# Thermally averaged channel count of a wide graphene ribbon

## Problem

A single-layer graphene ribbon of width $W$ = 20 nm joins two contacts. It is doped so that the Fermi energy lies $E_F$ = 0.6 eV above the Dirac point. The temperature is $T$ = 300 K.

The model has four premises, and all results below are results of this model.

1. The electrons are independent and come in four flavours (two spins, two valleys). At every energy each flavour obeys the massless Dirac equation with an assumed velocity $v_F$ = 1.0 × 10⁶ m/s.
2. The potential inside the ribbon is uniform. The edges are hard walls that mix neither spins nor valleys, with the boundary condition assumed in step 1.
3. The contacts are reflectionless reservoirs at temperature $T$. The response to the bias is taken to first order, and $E_F$ is held fixed when $T$ changes.
4. In parts (a) to (d) the ribbon is ballistic: every state that enters it is transmitted.

**(a)** Find the subband thresholds and their spacing.

**(b)** Derive the thermally averaged channel count and the conductance per layer for a width that holds many subbands. Give the limits of strong doping and of neutrality.

**(c)** Evaluate the channel count, the conductance and the resistance.

**(d)** Find the error made by treating the subbands as a continuum. Repeat the comparison at 77 K, and at 300 K for $E_F$ = 0.05 eV and $E_F=0$.

**(e)** A line of length $L$ = 1000 nm consists of $N_\ell$ = 8 such layers, independent of one another, equally doped and all contacted. Take an assumed layer pitch $d$ = 0.35 nm and an assumed backscattering length $\lambda$ = 100 nm, the same for all channels and energies. Find the resistance and the effective resistivity.

**Conventions.** The ribbon runs along $x$ and occupies $0<y<W$. Energies are measured from the Dirac point, and $e>0$. A channel is one right-moving mode of one spin and one valley. $M$ counts the modes of one flavour, so the channel count is $4M$. The Fermi function and the reduced Fermi energy are

$$f(E)=\frac{1}{1+e^{(E-E_F)/k_BT}},\qquad \eta=\frac{E_F}{k_BT}.$$

## Solution

### 1. Subbands

Choose the pseudospin basis in which the velocity along the ribbon is diagonal, so that $H=\hbar v_F(\sigma_z k_x+\sigma_y k_y)$ with Pauli matrices $\sigma_y,\sigma_z$ and $k_y=-i\partial_y$. For $\psi=e^{ikx}\,(u(y),w(y))^{\mathsf T}$ and $\varepsilon=E/\hbar v_F$, the equation $H\psi=E\psi$ reads

$$ku-w'=\varepsilon u,\qquad u'-kw=\varepsilon w .$$

The transverse current is $v_F\,\psi^\dagger\sigma_y\psi=2v_F\,\mathrm{Im}(u^*w)$. It has to vanish at both walls. The assumed boundary condition achieves this:

$$w(0)=0,\qquad u(W)=0 .$$

The first equation gives $w'=(k-\varepsilon)u$, hence $w'(W)=0$. Eliminating $u$ gives

$$w''=-q^2w,\qquad q^2=\varepsilon^2-k^2 .$$

If $w$ vanished everywhere, $u$ would be constant and therefore zero. So $w\propto\sin qy$ with $\cos qW=0$, that is $q_n=(n+\tfrac12)\pi/W$ for $n=0,1,2,\dots$ The subbands are

$$E_{n,\pm}(k)=\pm\sqrt{(\hbar v_Fk)^2+\Delta_n^2},\qquad \Delta_n=\left(n+\tfrac12\right)\Delta,\qquad \Delta=\frac{\pi\hbar v_F}{W}. \tag{1}$$

With the data:

- $\hbar v_F$ = 0.6582 eV nm
- $\Delta$ = π × (0.6582 eV nm)/(20 nm) = 103.4 meV
- $k_BT$ = 25.85 meV, so $\eta$ = 23.21

The Fermi energy lies between $\Delta_5$ = 569 meV and $\Delta_6$ = 672 meV. Six conduction subbands of each flavour, $n=0$ to $5$, cross it.

### 2. Conductance as a thermal average

At an energy with $|E|>\Delta_n$, subband $n$ has one right-moving state. It has $k>0$ in the conduction band and $k<0$ in the valence band. Counting the thresholds below $|E|$ gives a staircase:

$$M(E)=\left\lfloor \frac{|E|}{\Delta}+\frac12\right\rfloor . \tag{2}$$

An interval $dk$ holds $|dk|/2\pi$ states per unit length, each moving at speed $\hbar^{-1}|dE/dk|$. When filled, they carry a particle current $|dE|/h$, whatever the dispersion.

Right-movers are filled by the left reservoir, with distribution $f_L$, and left-movers by the right reservoir, with $f_R$. The current is

$$I=\frac{4e}{h}\int_{-\infty}^{\infty}M(E)\,\bigl[f_L(E)-f_R(E)\bigr]\,dE .$$

Here $V$ is the potential of the right contact relative to the left, so that $\mu_L-\mu_R=eV$, and $I$ is counted from right to left. To first order, $f_L-f_R=eV\,(-\partial f/\partial E)$. This yields the Landauer formula

$$G=\frac{4e^2}{h}\langle M\rangle,\qquad \langle M\rangle=\int_{-\infty}^{\infty}M(E)\left(-\frac{\partial f}{\partial E}\right)dE . \tag{3}$$

The weight

$$-\frac{\partial f}{\partial E}=\frac{1}{4k_BT\cosh^2[(E-E_F)/2k_BT]}$$

is positive, has unit area and is centred on $E_F$.

### 3. Many subbands

Split the staircase into a ramp and a remainder:

$$M(E)=\frac{|E|}{\Delta}+r(E),\qquad |r(E)|\le\tfrac12 .$$

Define $E_T=\langle|E|\rangle$ and the continuum count $M_0=E_T/\Delta$. Since the weight is positive with unit area,

$$\bigl|\langle M\rangle-M_0\bigr|\le\tfrac12 . \tag{4}$$

The deviation relative to $M_0$ is at most $1/(2M_0)$. "Many subbands" therefore means $M_0\gg1$.

To find $E_T$, split the integral at $E=0$ and integrate by parts. Use $-f$ as the antiderivative of the weight for $E>0$, and $1-f$ for $E<0$. The boundary terms vanish, leaving

$$E_T=\int_0^\infty f\,dE+\int_{-\infty}^0(1-f)\,dE=k_BT\ln(1+e^{\eta})+k_BT\ln(1+e^{-\eta}).$$

The first term comes from electrons and the second from holes. Because $(1+e^{\eta})(1+e^{-\eta})=4\cosh^2(\eta/2)$,

$$E_T=2k_BT\ln\left(2\cosh\frac{E_F}{2k_BT}\right). \tag{5}$$

The continuum channel count is $\mathcal N=4M_0=4WE_T/(\pi\hbar v_F)$. The ballistic conductance per layer is

$$\boxed{\,G=\frac{4e^2}{h}\,\frac{W}{\pi\hbar v_F}\;2k_BT\ln\left(2\cosh\frac{E_F}{2k_BT}\right)}\tag{6}$$

It holds under premises 1 to 4 with $M_0\gg1$. The factor $W/(\pi\hbar v_F)$ is an inverse energy, so $G$ has the unit of $e^2/h$, the siemens. Equation (6) is even in $E_F$: electron and hole doping of equal strength give equal conductance.

### 4. Limits

**Strong doping.** Equation (5) can be rewritten as

$$E_T=|E_F|+2k_BT\ln\left(1+e^{-|\eta|}\right). \tag{7}$$

For $|\eta|\gg1$ the second term falls off as $2k_BT\,e^{-|\eta|}$. With $k_F=|E_F|/\hbar v_F$,

$$G\to\frac{4e^2}{h}\,\frac{Wk_F}{\pi}. \tag{8}$$

By (7), the correction to (8) is exponentially small in $|\eta|$. A symmetric weight averages a linear function to its central value, so the correction comes from the tail of the weight that reaches past the kink of $|E|$ at the Dirac point.

**Check of the prefactor.** In an unbounded sheet at $T=0$, count the flux of Fermi-surface states through a width $W$. With $v_x=v_F\cos\theta$,

$$G=4e^2W\int_{v_x>0}\frac{d^2k}{(2\pi)^2}\,v_x\,\delta(E-E_F)=\frac{4e^2Wk_F}{4\pi^2\hbar}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac{4e^2}{h}\,\frac{Wk_F}{\pi}.$$

This reproduces (8) without using a boundary condition.

**Neutrality.** At $E_F=0$, equation (5) gives $E_T=2k_BT\ln2$, so

$$G=\frac{4e^2}{h}\,\frac{2\ln2\;k_BT}{\Delta}.$$

The condition $M_0\gg1$ now requires $k_BT\gg\Delta$.

### 5. Numbers for the doped ribbon

The thermal term in (7), divided by $E_F$, is 7.2 × 10⁻¹². To the figures shown, $E_T$ = 0.600 eV, and (6) and (8) coincide.

- Fermi wave number: $k_F$ = (0.6 eV)/(0.6582 eV nm) = 0.9116 nm⁻¹
- Modes per flavour: $M_0$ = (600.0 meV)/(103.4 meV) = 5.803
- Channel count: $\mathcal N=4M_0$ = 23.21
- Conductance: $G=\mathcal N e^2/h$ = 23.21 × 0.03874 mS = 0.899 mS
- Ballistic resistance: $R_b=1/G$ = 1112 Ω

The length of the ribbon does not enter $R_b$. By (4), the count of the discrete subbands differs from $M_0$ by at most 8.6 %.

### 6. Error of the continuum count

**Direct sum.** Subband $n$ is open for $E>\Delta_n$ and for $E<-\Delta_n$. The weight in these two ranges is $f(\Delta_n)$ and $1-f(-\Delta_n)$. Equation (3) becomes

$$\langle M\rangle=\sum_{n=0}^{\infty}\left[\frac{1}{1+e^{(\Delta_n-E_F)/k_BT}}+\frac{1}{1+e^{(\Delta_n+E_F)/k_BT}}\right]. \tag{9}$$

At 300 K the subbands $n=4,5,6$ contribute 0.995, 0.771 and 0.058. The whole sum is $\langle M\rangle$ = 5.824, which gives a conductance of 0.903 mS. This exceeds the continuum value by 0.37 %, less than a tenth of the bound from (4).

**Thermal damping of the steps.** For $E>0$ the remainder is a sawtooth of period $\Delta$, with the Fourier series

$$r(E)=\sum_{p=1}^{\infty}\frac{(-1)^p}{\pi p}\sin\frac{2\pi pE}{\Delta}.$$

For $E<0$ the series equals $-r(E)$. Using it at all energies therefore changes the average by at most the weight at negative energy, $1/(1+e^{\eta})$ = 8.3 × 10⁻¹¹.

Put $s=(E-E_F)/k_BT$. The weight is even in $s$, and its Fourier transform is

$$\int_{-\infty}^{\infty}\frac{\cos as}{4\cosh^2(s/2)}\,ds=\frac{\pi a}{\sinh\pi a}.$$

Averaging term by term with $a=2\pi p\,k_BT/\Delta$ gives, to within the bound just stated,

$$\langle M\rangle-M_0=\sum_{p=1}^{\infty}\frac{(-1)^p}{\pi p}\,\frac{pX}{\sinh pX}\,\sin\frac{2\pi pE_F}{\Delta},\qquad X=\frac{2\pi^2k_BT}{\Delta}. \tag{10}$$

The deviation oscillates with $E_F/\Delta$. Its damping is set by the ratio of $2\pi^2k_BT$ to $\Delta$, and $X=1$ at $T$ = 60.8 K.

At 300 K, $X$ = 4.94 and $X/\sinh X$ = 0.0709. The term $p=1$ is 0.0213, against 0.0212 from the direct sum. The first harmonic is thus reduced to less than a tenth of its zero-temperature amplitude, although $k_BT$ is smaller than $\Delta$.

**Other conditions.** The table compares $M_0=E_T/\Delta$ from (5) with $\langle M\rangle$ from (9), at the same width.

| $E_F$ (eV) | $T$ (K) | $M_0$ | $\langle M\rangle$ | $(\langle M\rangle-M_0)/M_0$ (%) |
|---|---|---|---|---|
| 0.6 | 300 | 5.803 | 5.824 | 0.37 |
| 0.6 | 77 | 5.803 | 5.991 | 3.2 |
| 0.05 | 300 | 0.551 | 0.520 | −5.6 |
| 0 | 300 | 0.347 | 0.244 | −30 |

At 77 K the damping factor rises to 0.775, and the count moves towards its zero-temperature value of 6. In the last two rows $M_0<1$, so the premise of (6) is not met and (9) is the formula to use. At neutrality the weight is centred in the gap $|E|<\Delta/2$, where the staircase is zero and the ramp is not. The continuum count there is too large.

The Fermi energy is varied in the figure at the fixed width $W$ = 20 nm, to compare the direct sum (9) at 300 K and 77 K with the continuum count $M_0$ at 300 K. At 77 K the count rises in rounded steps at the thresholds $\Delta_n$. At 300 K the steps are almost washed out, and $\langle M\rangle$ oscillates only weakly about $M_0$, except near neutrality, where it falls clearly below it.

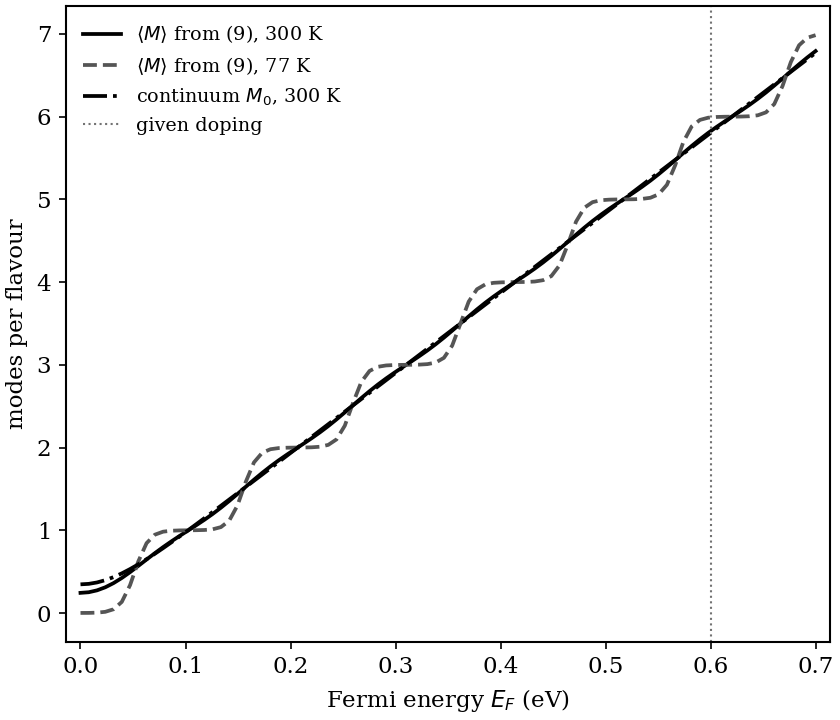

### 7. A multilayer line with backscattering

Let $j_+(x)$ and $j_-(x)$ be the right-moving and left-moving fluxes in one channel, added without interference. Define $\lambda$ so that a fraction $dx/\lambda$ of each flux is reversed within $dx$. Then

$$\frac{dj_+}{dx}=\frac{dj_-}{dx}=-\frac{j_+-j_-}{\lambda}.$$

The net flux $j=j_+-j_-$ is constant, so $j_+(L)=j_+(0)-jL/\lambda$. With nothing injected from the right, $j_-(L)=0$ and $j_+(L)=j$. The transmission probability is

$$\tau=\frac{j}{j_+(0)}=\frac{\lambda}{\lambda+L}.$$

It is independent of energy and comes out of the integral in (3). The layers conduct in parallel, so with $G$ from (6)

$$R_{\rm line}=\frac{1}{N_\ell\,G\,\tau}=\frac{R_b}{N_\ell}\left(1+\frac{L}{\lambda}\right). \tag{11}$$

Here $\tau$ = 0.0909, and

$R_{\rm line}$ = (1112 Ω/8) × (1 + 1000 nm/100 nm) = 1529 Ω.

Of this, 139 Ω is the length-independent ballistic part and 1390 Ω comes from backscattering.

Define the effective resistivity with the cross-section $WN_\ell d$:

$$\rho_{\rm eff}=\frac{R_{\rm line}WN_\ell d}{L}=\frac{Wd}{G}\left(\frac1\lambda+\frac1L\right),\qquad \frac{Wd}{G}=\frac{h}{4e^2}\,\frac{\pi\hbar v_F\,d}{E_T}. \tag{12}$$

Since $G\propto W$ in (6), both the width and the number of layers cancel at fixed $\lambda$, $E_F$ and $T$. Under strong doping $\rho_{\rm eff}\propto1/|E_F|$ at fixed $\lambda$. With the data:

- $Wd/G$ = 20 nm × 0.35 nm × 1112 Ω = 7784 Ω nm²
- $\rho_{\rm eff}$ = 7784 Ω nm² × (1/(100 nm) + 1/(1000 nm)) = 85.6 Ω nm

## Answers

**(a)** The thresholds are $\Delta_n=(n+\tfrac12)\Delta$, with $\Delta$ = 103 meV.

**(b)** The conductance is (6), and the channel count is $\mathcal N=Gh/e^2$. Under strong doping $G\to(4e^2/h)Wk_F/\pi$. At neutrality $G=(4e^2/h)\,2\ln2\;k_BT/\Delta$, provided $k_BT\gg\Delta$.

**(c)** Per layer, $\mathcal N$ = 23.2, $G$ = 0.899 mS and $R_b$ = 1112 Ω.

**(d)** At $E_F$ = 0.6 eV the discrete count exceeds the continuum count by 0.37 % at 300 K and by 3.2 % at 77 K. At 300 K it falls short by 5.6 % for $E_F$ = 0.05 eV and by 30 % at neutrality.

**(e)** The model line has $R_{\rm line}$ = 1529 Ω and $\rho_{\rm eff}$ = 85.6 Ω nm.